# Appendix A. Dose-map gain along the scan: field length mistaken for slit width

The gain obtained in Section A.2 is **wrong**, because it averages the dose command over the length of the exposure field instead of the width of the slit. In the model below this slip reverses the sign of the gain, and the correction enlarges the linewidth fingerprint that it was meant to remove. Equations labelled W belong to the wrong attempt; equations labelled A hold under the premises of Section A.1.

## A.1 Model and conventions

**Exposure.** The coordinate $y$ runs along the scan direction, and all lengths refer to the wafer. A model extreme-ultraviolet (EUV) scanner exposes a field $0\le y\le L$ through a slit of width $s$ = 2 mm, measured along $y$. The field length is assumed to be $L$ = 33 mm. The slit centre $\xi$ moves at constant speed $v$ from $-s/2$ to $L+s/2$, so that each point of the field passes through the whole slit. The light is taken as continuous in time. The irradiance is zero outside the slit and uniform inside it, where it has the value $I_0[1+\varepsilon(\xi)]$. The dose actuator sets the relative modulation $\varepsilon$ as a function of the slit position.

**Linewidth response.** A departure $\delta D$ from the nominal dose $D_0$ is taken to change the linewidth linearly, by $c=\beta\,\delta D/D_0$. The sensitivity is assumed to be $\beta$ = −20 nm per unit relative dose, so that more dose gives narrower lines. The command in linewidth units is $u=\beta\varepsilon$. The fingerprint $f(y)$ is the linewidth error without correction, and it is the same in the measured exposure and in the corrected one. The residual is $r=f+c$.

**Fingerprint and noise.** The fingerprint has the period $P$ = 6 mm and the wavenumber $k=2\pi/P$. Each sinusoid is written in the form

$$
f(y)=\sqrt2\,\mathrm{Re}\big(\hat f\,e^{iky}\big).
$$

The measured map has the amplitude $\hat m=\hat f+\hat n$, where $\hat n$ is the metrology noise at the same period. The amplitudes $\hat f$ and $\hat n$ are independent random variables, each with a uniformly distributed phase that is independent of its modulus. The ensemble mean square of $f$ is then $\langle|\hat f|^2\rangle$ at each $y$, whether or not the field holds a whole number of periods. The spectral powers and the signal fraction are

$$
S=\langle|\hat f|^2\rangle,\qquad N=\langle|\hat n|^2\rangle,\qquad w=\frac{S}{S+N}. \tag{A1}
$$

The root-mean-square (rms) values are assumed to be $\sqrt S$ = 0.3 nm and $\sqrt N$ = 0.1 nm, which give $w$ = 0.90.

**Objective.** The command is linear in the map, $\hat u=G\hat m$, and continues as a sinusoid over the whole travel of the slit. With this sign convention a negative gain $G$ opposes the measured error. The gain is chosen to minimise the residual power plus $M$ times the command power. The weight $M>0$ is a pure number, assumed to be 0.05, and no other limit is placed on the actuator. All numerical results below belong to this model and its assumed parameters.

If the exposure converts a command into the linewidth change $\hat c=h\hat u$, with a real transfer factor $h$, the residual has the amplitude

$$
\hat r=(1+hG)\hat f+hG\,\hat n .
$$

The cross terms between $\hat f$ and $\hat n$ average to zero. The residual power $R$ and the cost $J$ are therefore

$$
R(G,h)=|1+hG|^2S+h^2|G|^2N, \tag{A2}
$$

$$
J(G,h)=R(G,h)+M|G|^2(S+N). \tag{A3}
$$

## A.2 The wrong attempt

**Step 1 (wrong).** The dose is modulated during the scan, and the scan covers a field of length $L$. The attempt concludes that the linewidth change at a point is the mean of the command over a window of that length, with the sinusoid continued as far as the window reaches:

$$
c(y)=\frac1L\int_{y-L/2}^{y+L/2}u(\xi)\,d\xi\qquad\text{(wrong)}. \tag{W1}
$$

**Step 2.** Inserting $u\propto e^{ik\xi}$ gives the transfer factor

$$
H_L=\frac{\sin(\pi L/P)}{\pi L/P}\qquad\text{(wrong)}. \tag{W2}
$$

The field holds $L/P$ = 5.5 periods, so the sine equals $-1$ and $H_L$ = −0.0579.

**Step 3.** For real $G$, the cost (A3) with $h=H_L$ is stationary where

$$
\frac12\frac{\partial J}{\partial G}=H_LS+(H_L^2+M)(S+N)\,G=0 .
$$

The coefficient of $G$ is positive, so the stationary point is a minimum, at

$$
G_L=-\frac{H_L}{H_L^2+M}\,\frac{S}{S+N}\qquad\text{(wrong)}. \tag{W3}
$$

**Wrong answer.** The gain comes out as $G_L$ = +0.976. Equation (A2), evaluated with $G_L$ and $H_L$, predicts that the rms error falls from 0.3 nm to 0.283 nm, a removal of 10.9% of the fingerprint power. On this reasoning the scan passes a small part of the command and inverts it, the command should be in phase with the measured error, and most of the fingerprint must be left uncorrected.

The attempt survives several checks. The factor $H_L$ is dimensionless and tends to 1 as $P\to\infty$, so a uniform dose offset is transferred in full. The gain tends to zero when either the noise or the penalty grows without bound. The predicted cost, 0.943 times $S$, is below the cost $S$ of doing nothing. These limits and this inequality follow from the form of (W2) and (W3), and they do not test the length of the window.

## A.3 The symptom

**The widest lines become wider.** Take a noise-free reading of a fingerprint $f=a\cos k(y-y_0)$, with $a>0$ and a crest $y_0$ inside the field. The wrong gain issues the command

$$
u(\xi)=G_La\cos k(\xi-y_0).
$$

The point $y_0$ is lit while $|\xi-y_0|\le s/2$. Since $s/P=1/3$, the cosine is at least $\cos(\pi s/P)=1/2$ throughout this interval. At each instant of its exposure the point thus receives a command of at least $G_La/2$, which acts to widen the line. The linear response then gives

$$
\frac{r(y_0)}{a}\ \ge\ 1+G_L\cos\frac{\pi s}{P}. \tag{A4}
$$

The right-hand side is 1.49, whereas the attempt predicts the ratio $1+H_LG_L$ = 0.943. The attempt promises a smaller error at a point where the exposure model requires a larger one. The bound uses no transfer function, and it holds for either sign of $\beta$ because the command is expressed in linewidth units.

**The gain depends on the wrong length.** Keep the slit, the fingerprint and the noise fixed, and shorten the field to the assumed lengths 30 mm and 27 mm. Equation (W3) moves from +0.976 to 0 and then to −1.16. A point that lies in all three fields has the same exposure history in each of them for a given command, since the position at which the scan ends does not affect light that the point has already received. Its response to the command cannot change sign with $L$.

Conversely, (W2) contains no slit width. As $s\to0$ at fixed nominal dose, a point samples a single value of the command, so the transfer factor must tend to 1. Equation (W2) stays at −0.0579 in that limit.

## A.4 The faulty line

The fault is in (W1). The field length sets the duration of the whole scan, $(L+s)/v$, while the slit width sets the time for which one point is lit, $s/v$. Equation (W1) gives each point the exposure time $L/v$ and hence the nominal dose $I_0L/v$, too large by the factor $L/s$ = 16.5. Division by that nominal dose removes the factor for a constant command, which is why the check with a uniform offset succeeds. The mistake remains in the weighting: the point is dark over 93.9% of the window in (W1).

The same window explains the negative sign. Centre it on a crest of the command. Its five central periods integrate to zero, leaving a quarter period at each end in which the cosine is negative. Each end contributes $-1/k$ to the integral of the cosine, so that

$$
H_L=-\frac{2}{kL}=-\frac{2}{11\pi}.
$$

The whole result comes from slit positions between 15 mm and 16.5 mm away from the point, although the light reaches no farther than 1.0 mm from the slit centre. Steps 2 and 3 are correct operations on this false premise.

## A.5 The mended derivation

### Transfer function of the slit

The dose at $y$ is the time integral of the irradiance while the slit covers that point. With $dt=d\xi/v$,

$$
D(y)=\frac{I_0}{v}\int_{y-s/2}^{y+s/2}[1+\varepsilon(\xi)]\,d\xi,\qquad D_0=\frac{I_0s}{v}. \tag{A5}
$$

Subtracting $D_0$, dividing by it and multiplying by $\beta$ gives the line that replaces (W1):

$$
c(y)=\frac1s\int_{y-s/2}^{y+s/2}u(\xi)\,d\xi . \tag{A6}
$$

For each point of the field the limits lie within the travel of the slit, so $L$ does not enter. For a sinusoidal command,

$$
\frac1s\int_{y-s/2}^{y+s/2}e^{ik\xi}\,d\xi=e^{iky}\,\frac{e^{iks/2}-e^{-iks/2}}{iks}=e^{iky}\,\frac{\sin(ks/2)}{ks/2},
$$

and the transfer factor is

$$
H=\frac{\sin(\pi s/P)}{\pi s/P}. \tag{A7}
$$

It is real, tends to 1 as $s\to0$, and is positive for $P>s$. It vanishes at $P=s/j$ for $j=1,2,\dots$, where the slit covers a whole number of periods.

### Minimum of the cost

Let $G$ be complex, which allows the command to be shifted along the scan relative to the map. Expanding (A3) with $h=H$ gives

$$
J=S+2HS\,\mathrm{Re}\,G+(H^2+M)(S+N)\,|G|^2 .
$$

Completing the square turns this into

$$
J=S(1-w\eta)+(H^2+M)(S+N)\,|G-G_{\mathrm{opt}}|^2,\qquad \eta=\frac{H^2}{H^2+M}, \tag{A8}
$$

with

$$
\boxed{\,G_{\mathrm{opt}}=-\frac{H}{H^2+M}\,\frac{S}{S+N}\,} \tag{A9}
$$

The coefficient of the square is positive, so $G_{\mathrm{opt}}$ is the unique minimum and $J_{\min}=S(1-w\eta)$. The optimal gain is real, and no shift is needed. Equation (A9) holds for any real $H$, given a linear dose response, a repeating fingerprint, independent noise and the quadratic cost (A3). The form (A7) requires in addition a uniform slit, continuous illumination and a constant scan speed.

The two factors of (A9) have separate roles. An estimate $\lambda\hat m$ of the fingerprint has the mean-square error $(1-\lambda)^2S+\lambda^2N$, which is least at $\lambda=w$. The second factor therefore converts the noisy map into the best linear estimate of $\hat f$. The first factor undoes the slit blur: for $H\ne0$ it tends to $1/H$ as $M\to0$. Since $H^2+M\ge2|H|\sqrt M$, its magnitude cannot exceed $1/(2\sqrt M)$, so the penalty keeps the command finite near the zeros of $H$.

### Residual left by a real gain

Define $q=-HG/w$, the fraction of the estimated fingerprint that the exposure cancels. Substituting $HG=-wq$ and $N=S(1-w)/w$ in (A2) gives

$$
R=S\left[1-w+w(1-q)^2\right]. \tag{A10}
$$

The term $S(1-w)$ is the error of the estimate, a floor below which no real gain can bring the residual. The remaining term measures under- or over-correction. It follows from (A10) that $R<S$ if and only if $0<q<2$. The optimal gain has $q=\eta$, which lies in this interval whenever $H\ne0$.

### Values for the model scanner

With $s/P=1/3$, the slit transfers the fraction $H=3\sqrt3/(2\pi)$ = 0.827 of the command. Then $\eta$ = 0.932, and the optimal gain is $G_{\mathrm{opt}}$ = −1.01. The rms error falls from 0.3 nm to 0.0968 nm, against a noise floor of 0.0949 nm.

The relative dose modulation is $\varepsilon=Gm/\beta$, with the rms value $|G|\sqrt{S+N}/|\beta|$, which is 1.60% at the optimum. Both $G_{\mathrm{opt}}$ and $\beta$ are negative, so the dose rises where the lines were measured too wide. The wrong gain lowers the dose at those places.

## A.6 Size of the error

The exposure applies the transfer factor $H$ whichever factor was used to design the gain. The wrong gain therefore delivers the residual power $R(G_L,H)$, while the attempt predicted $R(G_L,H_L)$. The table evaluates (A2) and (A3) for each case.

| Case | Gain $G$ | Transfer $h$ | Rms residual (nm) | Cost $J/S$ |
|---|---|---|---|---|
| No correction | 0 | any | 0.300 | 1 |
| Wrong gain, as predicted | +0.976 | −0.0579 | 0.283 | 0.943 |
| Wrong gain, as delivered | +0.976 | 0.827 | 0.548 | 3.39 |
| Optimal gain | −1.01 | 0.827 | 0.0968 | 0.161 |

The transfer factor of the attempt has the wrong sign and is too small in magnitude by a factor of 14.3. The delivered rms residual is 5.66 times the residual at the optimum and 1.83 times the uncorrected error. At the crest examined in Section A.3, the error grows by the factor $1+HG_L$ = 1.81, in agreement with the bound (A4). By (A8), the excess cost is

$$
J(G_L,H)-J_{\min}=(H^2+M)(S+N)\,(G_L-G_{\mathrm{opt}})^2, \tag{A11}
$$

which amounts to 0.291 nm², against a minimum cost of 0.0145 nm².

**The size of the command gives no warning.** The wrong gain asks for an rms dose modulation of 1.54%, close to the optimal 1.60%. The reason is that the function $h/(h^2+M)$ is unchanged when $h$ is replaced by $M/h$. Two transfer factors whose magnitudes multiply to $M$ thus give gains of equal magnitude. Here $H|H_L|$ = 0.0479, close to the assumed $M$ = 0.05, so the near equality of the two commands is a consequence of that choice of penalty.

**At this field length the wrong gain does harm for every penalty.** The cancelled fraction for the wrong gain is

$$
q_L=\frac{HH_L}{H_L^2+M}. \tag{A12}
$$

It is negative whenever $H$ and $H_L$ have opposite signs. For $P>s$ this happens when $(2j-1)P<L<2jP$ with $j=1,2,\dots$, and the field of length 33 mm falls in the interval with $j=3$. By (A10), the wrong gain is then worse than no correction for each $M>0$, each $S>0$ and each finite $N$. The penalty controls how much worse, as the next table shows for two further assumed weights, 0.01 and 0.2. The last two rows use the shorter fields of Section A.3.

| $L$ (mm) | $M$ | $q_L$ | Rms residual with $G_L$ (nm) | Rms residual with $G_{\mathrm{opt}}$ (nm) |
|---|---|---|---|---|
| 33 | 0.01 | −3.59 | 1.31 | 0.0950 |
| 33 | 0.05 | −0.897 | 0.548 | 0.0968 |
| 33 | 0.2 | −0.235 | 0.364 | 0.115 |
| 30 | 0.05 | 0 | 0.300 | 0.0968 |
| 27 | 0.05 | 1.06 | 0.0966 | 0.0968 |

At $L$ = 33 mm, lowering the penalty reduces the residual of the optimal gain and increases that of the wrong gain. At $L$ = 30 mm the false window holds five whole periods, and the attempt switches the correction off. At $L$ = 27 mm the wrong gain has the right sign and leaves a residual slightly below that of the optimal gain. It does so with a larger command, and its cost exceeds the minimum by 10.4%. A small residual at one field length therefore does not validate the transfer function.

Inserting (A12) in (A10) gives the residual that the wrong gain delivers at any field length, and the figure shows its rms value against $L$ for $s$ = 2 mm, $P$ = 6 mm, $M$ = 0.05, $\sqrt S$ = 0.3 nm and $\sqrt N$ = 0.1 nm. It exceeds the uncorrected error for $3P<L<4P$ and $5P<L<6P$ and falls below it between these intervals, although the attempt never predicts an increase. The optimal gain leaves 0.0968 nm at every field length.

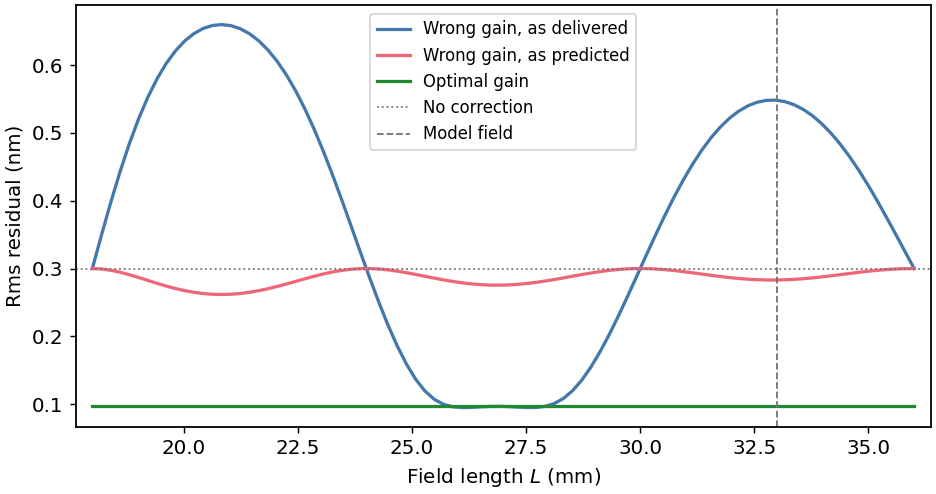

**The range of correctable periods is misplaced.** Define the cutoff period $P_c$ as the longest period at which the optimal gain cancels half of the estimated fingerprint. The condition $\eta=1/2$ means $H^2=M$. For $M<1$, the function $\sin z/z$ falls from 1 to 0 on $0<z<\pi$ and passes through $\sqrt M$ at a single point $z_c$, so that

$$
P_c=\frac{\pi s}{z_c},\qquad \frac{\sin z_c}{z_c}=\sqrt M . \tag{A13}
$$

For $M$ = 0.05 the root is $z_c$ = 2.54, and $P_c$ = 2.48 mm. With $L$ in place of $s$ the cutoff becomes 40.8 mm, too long by the factor $L/s$ = 16.5 and longer than the field itself. The fingerprint of period 6 mm lies between the two cutoffs: the attempt classes it as beyond the reach of the dose map, whereas the optimal gain removes 89.6% of its power.